SHADOWED FRACTION OF A SCALLOPED SIDEWALL

The result

A via sidewall carries scallops of pitch p and depth s, each a circular arc hollowed into the wall. A collimated flux travels down the via and towards this wall, in a plane that contains the via axis, at an angle q to the axis. Neighbouring scallops meet in sharp edges, called cusps here, and each cusp shades the upper part of the scallop below it. The shaded share of the pitch is

f = sin(A − q) cos q / sin A   for q < A,
f = 0   for q ≥ A,

where the angle A follows from the shape of the scallop:

tan(A/2) = 2s/p.

The share f is measured along the via axis: it is the axial length of the shaded part divided by p. "Shaded" means that no straight path from the source reaches the point. The scallops are shallower than a semicircle, s < p/2, so that 0 < A < π/2. The beam angle lies in 0 < q < π/2.

The worked case is a tantalum flux at q = 5° on scallops of depth s = 100 nm and pitch p = 600 nm. The angle A is then 36.9°, and f = 0.877. Of each pitch, 526 nm are in shadow and 74.0 nm are lit.

Geometry shared by both routes

Work in the axial plane. Let z run down the via, parallel to its axis, and let x run horizontally into the wall. Put x = 0 on the straight line through the cusps. One scallop then has its upper cusp at (z, x) = (0, 0) and its lower cusp at (p, 0). The straight segment between them is the mouth of the scallop. The open space of the scallop lies between the mouth and the arc, and the solid lies beyond the arc.

Let R be the radius of the arc. Its deepest point is at (p/2, s), so its centre is at (p/2, s − R). The circle passes through the upper cusp, which requires

(p/2)² + (R − s)² = R²,
R = (p²/4 + s²)/(2s).

In the worked case R = 500 nm.

Let A be the angle at the centre between the radius to the deepest point and the radius to a cusp. The right triangle formed by the centre, a cusp and the midpoint of the mouth gives

sin A = p/(2R),   cos A = (R − s)/R.

Hence p = 2R sin A and s = R(1 − cos A). Division yields

2s/p = (1 − cos A)/sin A = tan(A/2),

which is the stated relation.

Each point of the arc can be labelled by the angle θ between its tangent and the via axis:

z = R(sin A − sin θ),
x = R(cos θ − cos A).

To check the label, differentiate: dz = −R cos θ dθ and dx = −R sin θ dθ, so dx/dz = tan θ. The upper cusp has θ = A, the deepest point has θ = 0, and the lower cusp has θ = −A. Thus A is also the angle at which the wall turns away from the axis just below a cusp.

The beam direction is (cos q, sin q) in the order (z, x).

Route 1: trace the path back from the wall

This route asks of each wall point whether a straight path connects it to the source.

Step 1. Find where the path crosses the mouth line. Start at a point (z, x) of the arc and go backwards along the beam. After a distance t the position is (z − t cos q, x − t sin q). The line x = 0 is reached at t = x/sin q, at the axial position

z₀ = z − x cot q.

Step 2. Decide between light and shadow. The open space of the scallop is a circular segment with s < p/2, which is a convex region.

If 0 ≤ z₀ ≤ p, both ends of the traced path belong to this convex region. The whole path between them then stays inside it, and the point has a free view through the mouth. A path with z₀ = 0 just touches the upper cusp and marks the edge of the shadow.

If z₀ < 0, the path cannot leave the region through the mouth. It has to leave through the arc, behind which there is solid. The point is in shadow.

The case z₀ > p does not occur, because z ≤ p and x ≥ 0. The criterion for shadow is therefore z₀ < 0, or

x > z tan q.

In words, the shaded points lie on the wall side of the ray that grazes the upper cusp.

Step 3. Find where the grazing ray meets the arc. Points on this ray are (ℓ cos q, ℓ sin q), where ℓ is the distance from the upper cusp. The centre of the circle is (R sin A, −R cos A). The ray meets the circle where

(ℓ cos q − R sin A)² + (ℓ sin q + R cos A)² = R².

Expand the squares. The terms in ℓ² add up to ℓ², and the terms without ℓ add up to R², which cancels the right-hand side. What remains is

ℓ² − 2ℓR(sin A cos q − cos A sin q) = 0,
ℓ[ℓ − 2R sin(A − q)] = 0.

The root ℓ = 0 is the cusp itself. The other root is

ℓ = 2R sin(A − q).

For q < A it is positive, and the ray lands at the axial position

z_s = ℓ cos q = 2R sin(A − q) cos q.

Step 4. Show which side of the landing point is shaded. Regard the arc as a function x(z) and form the difference g(z) = x(z) − z tan q. The arc is strictly concave as a function of z and the ray is straight, so g is strictly concave. It vanishes at z = 0 and at z = z_s. A strictly concave function is positive between its two zeros and negative beyond them. Hence the points with 0 < z < z_s are shaded, and those with z_s < z ≤ p are lit.

Step 5. Divide by the pitch. With p = 2R sin A,

f = z_s/p = sin(A − q) cos q / sin A.

Step 6. Treat q ≥ A. The arc leaves the upper cusp with slope tan A, and strict concavity keeps it below its tangent there. For every z > 0 on the arc,

x(z) < z tan A ≤ z tan q.

The criterion for shadow is met nowhere, so f = 0. This completes the first derivation.

Route 2: balance the particles

This route does not construct the grazing ray. It counts the particles that enter a scallop and asks how much wall is needed to receive them.

Step 1. Count what enters. Let J be the number of particles that cross unit area perpendicular to the beam in unit time, and take J uniform. Consider a thin strip of the wall between two planes parallel to the axial plane, a small distance w apart. The beam runs parallel to these planes, so no particle crosses them in flight. By mirror symmetry the wall normal at the axial plane lies in that plane, and to leading order in w the balance is two-dimensional. The mouth has area pw and its normal points along x. The number entering per unit time is

J w p sin q = 2 J w R sin A sin q.

Step 2. Find the arrival rate on the arc. The unit tangent at a point labelled θ is (cos θ, sin θ), and the unit normal pointing into the solid is (−sin θ, cos θ). Its scalar product with the beam direction is

−cos q sin θ + sin q cos θ = sin(q − θ).

A lit point therefore receives J sin(q − θ) particles per unit wall area and unit time. This cannot be negative, so every lit point satisfies θ ≤ q.

Step 3. Show that the lit part is one piece. Parallel paths do not cross, so particles land in the same order along z in which they pass the mouth. The open space is convex, so the landing point moves continuously with the entry point. A particle that enters next to the lower cusp lands next to it. The landing points thus fill one unbroken piece of arc, from the lower cusp at θ = −A up to some end point θ = θ₁. The balance has to determine θ₁.

Step 4. Equate entry and arrival. An element of arc has length R dθ. Each particle that enters reaches the wall once for the first time, so

J w R ∫ sin(q − θ) dθ = 2 J w R sin A sin q,

with the integral taken from −A to θ₁. An antiderivative of sin(q − θ) with respect to θ is cos(q − θ). After division by J w R the balance reads

cos(q − θ₁) − cos(q + A) = 2 sin A sin q.

The product on the right equals cos(A − q) − cos(A + q). The terms in A + q cancel, and

cos(q − θ₁) = cos(A − q).

Step 5. Choose the root. Since −A ≤ θ₁ ≤ q, the angle q − θ₁ lies between 0 and q + A, which is less than π. The cosine is one-to-one on this interval, so

q − θ₁ = |A − q|.

For q < A this gives θ₁ = 2q − A. For q ≥ A it gives θ₁ = A, which is the upper cusp: the whole arc is lit and f = 0. Both branches of the result come from the same balance.

Step 6. Convert the angle into a depth. For q < A the shadow reaches from the upper cusp down to

z_s = R(sin A − sin θ₁) = R[sin A + sin(A − 2q)].

The sum of two sines becomes a product:

z_s = 2R sin(A − q) cos q.

Division by p = 2R sin A gives

f = sin(A − q) cos q / sin A,

in agreement with the first route. In the worked case the end of the lit part is at θ₁ = −26.9°. The negative sign places it below the deepest point of the scallop.

What each route assumes

Both routes share these premises.

• The scallop is a circular arc with s < p/2, it ends in sharp cusps, and the line through the cusps is parallel to the via axis.
• The particles fly in straight lines with one common direction. This direction lies in the axial plane and points towards the wall considered.
• The shape of the wall is fixed. The result describes the bare scallop, before a deposit has changed its outline.
• The beam reaches the whole mouth of the scallop. For a via of clear diameter D, a path that arrives at the mouth line at a depth H below the wafer surface has moved sideways by H tan q since it passed that surface. It has entered through the via opening if H tan q < D. The scallop must therefore lie above the depth D cot q.

Other scallops on the same wall add no shadow. A path traced back beyond the mouth runs at x < 0, whereas the wall lies at x ≥ 0.

Route 1 uses the convexity of the open space, which follows from the first premise, to decide between a free and a blocked path. It needs no particle count and no uniform flux.

Route 2 uses the same convexity for the continuity of the landing points. It assumes further that J is uniform across the mouth and that no particle is lost or created between the mouth and its first impact. The uniform J is a tool and does not narrow the result: a non-uniform beam with the same direction can use the same paths, so its geometrical shadow ends at the same place.

Neither route assumes that particles stick. Both concern the first impact. If particles leave the wall again, they may reach the shaded part, which is then still without direct flux.

No property of tantalum enters f. Under these premises, the same direction and the same scallop give the same shadow for any other particle.

Using the result

A form without A. The double-angle formula for the tangent gives cot A = (1/2)[p/(2s) − 2s/p]. For q < A,

f = cos² q − (1/2)[p/(2s) − 2s/p] sin q cos q.

Share of pitch and share of surface. The shaded arc runs from θ = 2q − A to θ = A and has length 2R(A − q). The full arc has length 2RA. The shaded share of the true wall length in the axial plane is therefore

1 − q/A   for q < A.

This is a different quantity from f. In the worked case it is 0.864, against f = 0.877. A reported shadow fraction needs a statement of which length it refers to.

For the scallop of the worked case, the beam angle changes the two shares as follows.

Beam angle | share of pitch f | share of arc length
2° | 0.952 | 0.946
5° | 0.877 | 0.864
10° | 0.742 | 0.729
20° | 0.454 | 0.458
30° | 0.173 | 0.186
40° | 0 | 0

The last angle exceeds A, so the second branch applies.

Response to small changes. For q < A,

∂f/∂q = −cos(A − 2q)/sin A,
∂f/∂A = sin q cos q / sin² A.

Here |A − 2q| < A < π/2, so the first derivative is negative: a more oblique beam leaves less shadow. The second is positive. At fixed pitch A grows with s, so a deeper scallop has more shadow. In the worked case the first derivative is −0.0259 per degree of beam angle.

Scallops with depths of 50 nm, 100 nm and 150 nm are compared at the same pitch of 600 nm, with the share f plotted against the beam angle q. Each curve falls to zero at its own angle q = A and stays there. The deeper the scallop, the more oblique the beam must be to remove the shadow.

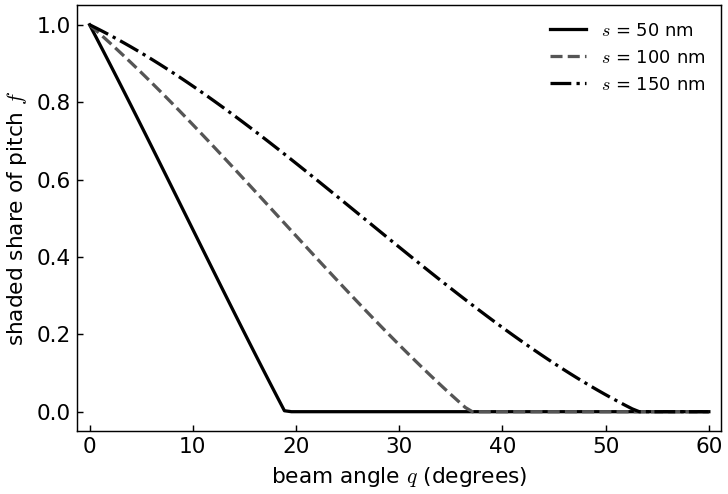

Scallop depth for a chosen shadow. The shadow vanishes when A ≤ q, which means

s ≤ (p/2) tan(q/2).

At 5° and a pitch of 600 nm this limit is 13.1 nm. Half of the pitch is shaded when A = 2q, because sin q cos q / sin 2q = 1/2. The corresponding depth is s = (p/2) tan q, or 26.2 nm for the same angle and pitch. The grazing ray then lands on the deepest point.

Flux on the lit part. A flat wall along x = 0 would receive J sin q per unit area, which is 0.0872 J in the worked case. On the scallop, for q < A, the arrival rate is J sin(A − q) at the shadow edge and J sin(A + q) at the lower cusp. These are 0.528 J and 0.667 J. The lit arc has length 2Rq, with q in radians. Since it receives everything that passes the mouth, its mean arrival rate is

J p sin q/(2Rq) = J sin q · (sin A)/q.

The mean is (sin A)/q times the flat-wall value, a factor of 6.88 here. In the worked case the scallop concentrates the incoming particles on its lit part and leaves the rest without direct flux.

A beam with a spread of angles. Let the directions fill the range from q₁ to q₂ in the same axial plane, with 0 < q₁ < q₂ < A. Each direction shades the scallop down to its own depth f(q)p, and f falls as q grows. Three zones follow, counted from the upper cusp:

• from 0 to f(q₂)p, no direction reaches the wall;
• from f(q₂)p to f(q₁)p, the more oblique directions reach it and the steeper ones do not;
• from f(q₁)p to p, all directions reach it.

For an assumed spread from 3° to 7° on the scallop of the worked case, the first zone takes up 0.824 of the pitch, the second 0.104 and the third 0.0724. The zone without direct flux is set by the most oblique direction in the beam.